\section*{Sampling noise of a thermal gap in a two-mode model}

\subsection*{1. The model}

The gap of a silicon cell with 250 atoms depends on $3\times 250-3=747$ vibrational coordinates once the three uniform translations, which leave the gap unchanged, are removed. Sampling estimates the thermal mean of the gap from a finite number of displaced cells. The question is how the statistical error depends on the way the displacements are drawn.

Two modes are the smallest number for which a linear term, a diagonal quadratic term and a mixed quadratic term can all occur. Take the model gap
\begin{equation}
E(x_1,x_2)=E_0+a_1x_1+a_2x_2+b_{11}x_1^2+b_{22}x_2^2+2b_{12}x_1x_2 .
\label{eq:model}
\end{equation}
The factor 2 follows from the convention that the quadratic form is $\sum_{vw}b_{vw}x_vx_w$, summed over all ordered pairs, with $b_{vw}=b_{wv}$.

The coordinate $x_v$ is the mass-weighted normal coordinate divided by $\sqrt{\hbar/\omega_v}$, so it has no unit, and every $a$ and $b$ is an energy. The vibrations are harmonic and in thermal equilibrium at temperature $T$. Then $x_1$ and $x_2$ are independent Gaussian variables with zero mean and variances
\begin{equation}
\sigma_v^2=\frac12\coth\frac{hc\,k_v}{2k_{\mathrm B}T},
\label{eq:sigma}
\end{equation}
where $k_v=\omega_v/(2\pi c)$ is the wavenumber of the mode.

For mode 1 take the compiled transverse-optical wavenumber of silicon, $k_1=517$ cm$^{-1}$ (300 K, Ioffe Institute). The other parameters are assumed:
\begin{itemize}
\item wavenumber of mode 2: $k_2=150$ cm$^{-1}$;
\item linear couplings: $a_1=12$ meV and $a_2=8$ meV;
\item quadratic couplings: $b_{11}=-20$ meV, $b_{22}=-15$ meV and $b_{12}=6$ meV.
\end{itemize}
At $T=300$ K, Eq.~(\ref{eq:sigma}) gives $\sigma_1^2=0.591$ and $\sigma_2^2=1.45$. Because these couplings are assumed, the errors computed below belong to the model and not to silicon.

\subsection*{2. The mean}

\textbf{Predict.} Which terms of Eq.~(\ref{eq:model}) survive the thermal average?

\textbf{Answer.} A term with an odd power of either coordinate averages to zero. The squares remain:
\begin{equation}
\bar E=E_0+D,\qquad D=b_{11}\sigma_1^2+b_{22}\sigma_2^2 .
\label{eq:mean}
\end{equation}
Here $D=-33.6$ meV. Fix the constant $E_0$ by requiring that $\bar E$ equal the compiled fundamental gap of silicon, 1.12 eV (300 K, Wing 2021). This gives $E_0=1.1536$ eV. The constant shifts every sample equally and has no effect on the variance.

\subsection*{3. Gaussian sampling}

Subtract the mean and group the terms:
\begin{equation}
E-\bar E=\sum_{v=1}^{2}a_vx_v+\sum_{v=1}^{2}b_{vv}\left(x_v^2-\sigma_v^2\right)+2b_{12}x_1x_2 .
\label{eq:centred}
\end{equation}

\textbf{Predict.} The variance is the average of the square of this expression. Which cross products between its five terms contribute?

\textbf{Answer.} None. The product of the two diagonal terms factorizes into two averages, each zero. Every other product of two different terms contains an odd power of $x_1$ or of $x_2$. The variance is therefore the sum of five separate variances.

The Gaussian moments are $\langle x_v^2\rangle=\sigma_v^2$ and $\langle x_v^4\rangle=3\sigma_v^4$, so that
\begin{equation}
\left\langle\left(x_v^2-\sigma_v^2\right)^2\right\rangle=3\sigma_v^4-2\sigma_v^4+\sigma_v^4=2\sigma_v^4 .
\end{equation}
Independence gives $\langle x_1^2x_2^2\rangle=\sigma_1^2\sigma_2^2$. The variance of one Gaussian sample is
\begin{equation}
V_{\mathrm G}=V_1+V_2+V_3,
\label{eq:vg}
\end{equation}
with a linear, a diagonal and a mixed part:
\begin{equation}
V_1=\sum_{v=1}^{2}a_v^2\sigma_v^2,\qquad
V_2=2\sum_{v=1}^{2}b_{vv}^2\sigma_v^4,\qquad
V_3=4b_{12}^2\sigma_1^2\sigma_2^2 .
\label{eq:parts}
\end{equation}
The numbers are $V_1=177.9$ meV$^2$, $V_2=1225.3$ meV$^2$ and $V_3=123.5$ meV$^2$. The diagonal part is the largest of the three.

\subsection*{4. Thermal-line sampling}

Now replace each Gaussian coordinate by a random sign times its thermal width:
\begin{equation}
x_v=\pm\sigma_v ,
\label{eq:signs}
\end{equation}
with both signs equally probable and the signs of different modes independent. These are the thermal-line points.

\textbf{Predict.} Look again at Eq.~(\ref{eq:centred}). Which group of terms vanishes at every such point?

\textbf{Answer.} The diagonal group, because $x_v^2=\sigma_v^2$ holds at each point and not merely on average. The odd terms still average to zero, so the mean remains $\bar E$. The squares of the other terms keep their averages, since $\langle x_v^2\rangle=\sigma_v^2$ and $\langle x_1^2x_2^2\rangle=\sigma_1^2\sigma_2^2$ as before. Hence
\begin{equation}
V_{\mathrm{TL}}=V_1+V_3 .
\label{eq:vtl}
\end{equation}

With two modes there are four points, and the whole distribution fits in a table.

\begin{center}
\begin{tabular}{ccc}
\hline
signs of $(x_1,x_2)$ & $E$ (eV) & $E-\bar E$ (meV)\\
\hline
$(+,+)$ & 1.1500 & 29.97\\
$(-,-)$ & 1.1123 & -7.75\\
$(+,-)$ & 1.1085 & -11.51\\
$(-,+)$ & 1.1093 & -10.71\\
\hline
\end{tabular}
\end{center}

The four deviations sum to zero, apart from rounding of the printed values. Their mean square is 301.4 meV$^2$, which is $V_1+V_3$.

\subsection*{5. Antithetic pairs}

Evaluate the gap at $x$ and at $-x$, and use the average of the two as one draw:
\begin{equation}
P(x)=\frac{E(x)+E(-x)}{2}=E_0+b_{11}x_1^2+b_{22}x_2^2+2b_{12}x_1x_2 .
\label{eq:pair}
\end{equation}
The linear terms cancel within each pair. The variance of $P$ is therefore $V_2+V_3$ for Gaussian draws and $V_3$ for thermal-line draws.

The table shows the second case directly. Its first two rows form one pair and its last two rows the other. The pair averages are
\begin{equation}
P_\pm=\bar E\pm2b_{12}\sigma_1\sigma_2 ,
\end{equation}
which lie $11.11$ meV above and below the mean. The square of this distance is $V_3$.

\textbf{Predict.} A pair costs two gap evaluations. Does removing $V_1$ repay the doubled cost?

\textbf{Answer.} Compare the methods at the same number $n$ of evaluations, with $n$ even. Independent single points give the estimated mean a variance of $(V_1+V_{\mathrm{even}})/n$, where $V_{\mathrm{even}}$ is the variance of the even part of $E$. The $n/2$ independent pairs give $2V_{\mathrm{even}}/n$. Pairs are better when
\begin{equation}
V_1>V_{\mathrm{even}} .
\label{eq:crit}
\end{equation}
For Gaussian points $V_{\mathrm{even}}=V_2+V_3$, which exceeds $V_1$ in this model, so pairs lose. For thermal-line points $V_{\mathrm{even}}=V_3$, which is smaller than $V_1$, so pairs win. The same symmetry operation is a disadvantage in one scheme and an advantage in the other.

Let the target standard error be $\delta=2$ meV. If one draw costs $m$ evaluations and has variance $V$, the target requires $n=mV/\delta^2$ evaluations, before rounding up to complete draws.

\begin{center}
\begin{tabular}{lccc}
\hline
scheme & $m$ & $V$ (meV$^2$) & $n$\\
\hline
Gaussian, single & 1 & 1526.7 & 381.7\\
Gaussian, pairs & 2 & 1348.8 & 674.4\\
thermal line, single & 1 & 301.4 & 75.3\\
thermal line, pairs & 2 & 123.5 & 61.7\\
\hline
\end{tabular}
\end{center}

\subsection*{6. A quartic term exposes a bias}

Add $g\,x_2^4$ to the gap, with an assumed $g=1$ meV, and keep the harmonic distribution of $x_2$.

\textbf{Predict.} Do the thermal-line points still give the correct mean?

\textbf{Answer.} They do not. The Gaussian average of the new term is $3g\sigma_2^4$, whereas every thermal-line point gives $g\sigma_2^4$. The difference is
\begin{equation}
\Delta_{\mathrm{TL}}=g\sigma_2^4-3g\sigma_2^4=-2g\sigma_2^4 .
\label{eq:bias}
\end{equation}
In the model the correct contribution is 6.30 meV, the thermal line returns 2.10 meV, and the bias is $-4.20$ meV. Its magnitude exceeds the target error $\delta$.

More samples do not reduce this bias, because it is the same at every point. For the same reason the quartic term adds nothing to the scatter of thermal-line samples, so their variance gives no sign of it. Antithetic pairs do not help either, since $x_2^4$ is even.

A mixed quartic term $x_1^2x_2^2$ behaves differently. Both distributions give it the mean $\sigma_1^2\sigma_2^2$, and the thermal line introduces no bias.

\subsection*{7. Comparison with the general statement}

Let there be $M$ independent Gaussian modes and
\begin{equation}
E=E_0+\sum_va_vx_v+\sum_{vw}b_{vw}x_vx_w,\qquad b_{vw}=b_{wv}.
\end{equation}
The argument of Section 3 carries over. Two different mixed terms, such as $x_1x_2$ and $x_1x_3$, also have a product with an odd power of some coordinate. All terms remain uncorrelated, and
\begin{equation}
V_{\mathrm G}=\sum_va_v^2\sigma_v^2+2\sum_vb_{vv}^2\sigma_v^4+4\sum_{v<w}b_{vw}^2\sigma_v^2\sigma_w^2 .
\label{eq:general}
\end{equation}
For $M=2$ the last sum has one member, and Eq.~(\ref{eq:general}) becomes Eqs.~(\ref{eq:vg}) and (\ref{eq:parts}). Random signs remove the second sum and keep the mean. Pairs remove the first sum. Diagonal quartic terms $\sum_vg_vx_v^4$ give the thermal line a bias of $-2\sum_vg_v\sigma_v^4$.

\textbf{Predict.} Keep the total shift $D=\sum_vb_{vv}\sigma_v^2$ fixed and distribute it over more modes. How small can the diagonal noise become?

\textbf{Answer.} Write $d_v=b_{vv}\sigma_v^2$. The Cauchy--Schwarz inequality gives $D^2\le M\sum_vd_v^2$, and therefore
\begin{equation}
V_2=2\sum_vd_v^2\ \ge\ \frac{2D^2}{M},
\label{eq:bound}
\end{equation}
with equality when all $d_v$ are equal. For $M=2$ the diagonal standard deviation is at least $|D|$. The model has $\sqrt{V_2}=35.0$ meV against $|D|=33.6$ meV.

For the $M=747$ coordinates of the 250-atom cell, the lower bound on $\sqrt{V_2}$ is 5.17\% of $|D|$ per Gaussian sample. This bound uses the quadratic form of the gap and the independent Gaussian modes, but none of the assumed couplings. Thermal-line sampling removes this part of the noise completely.

\subsection*{8. Check yourself}

\textbf{Question.} Double $b_{12}$ in the two-mode model and leave everything else unchanged, without the quartic term. Should thermal-line points still be used in pairs?

\textbf{Solution.} The mixed part is quadratic in $b_{12}$, so it rises to $4V_3=493.8$ meV$^2$. The linear part stays at $V_1=177.9$ meV$^2$. Criterion (\ref{eq:crit}) now fails, and single thermal-line points give the smaller error at equal cost. The mean does not change, because $b_{12}$ does not enter Eq.~(\ref{eq:mean}).

Up to what mixed coupling do pairs of thermal-line points pay off? The figure shows the number of evaluations $n$, before rounding up to complete draws, that single points and pairs need for a standard error of $\delta=2$ meV at $T=300$ K, with the other parameters of the two-mode model fixed and no quartic term. The curves cross at $b_{12}=7.2$ meV, where $V_3=V_1$: the model value lies on the side where pairs need fewer evaluations, the doubled value on the side where single points do.

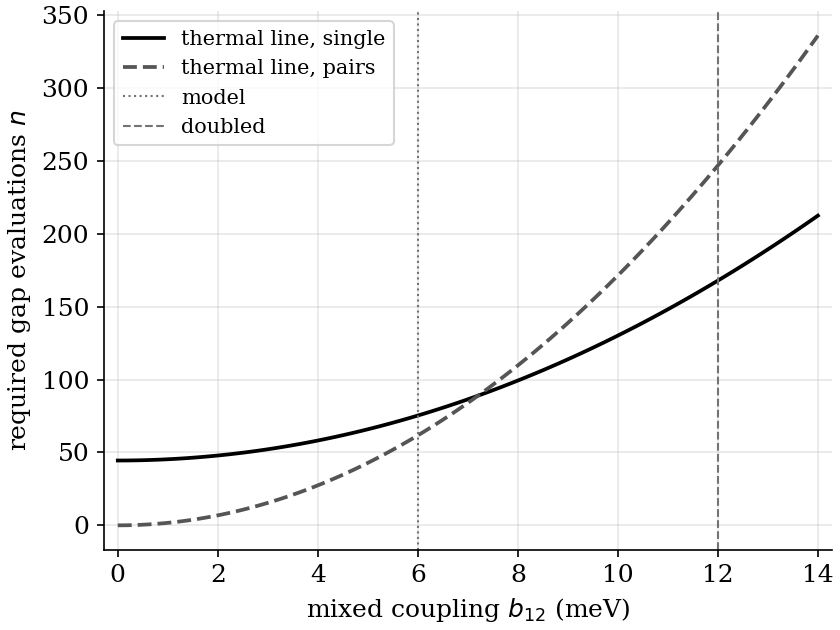

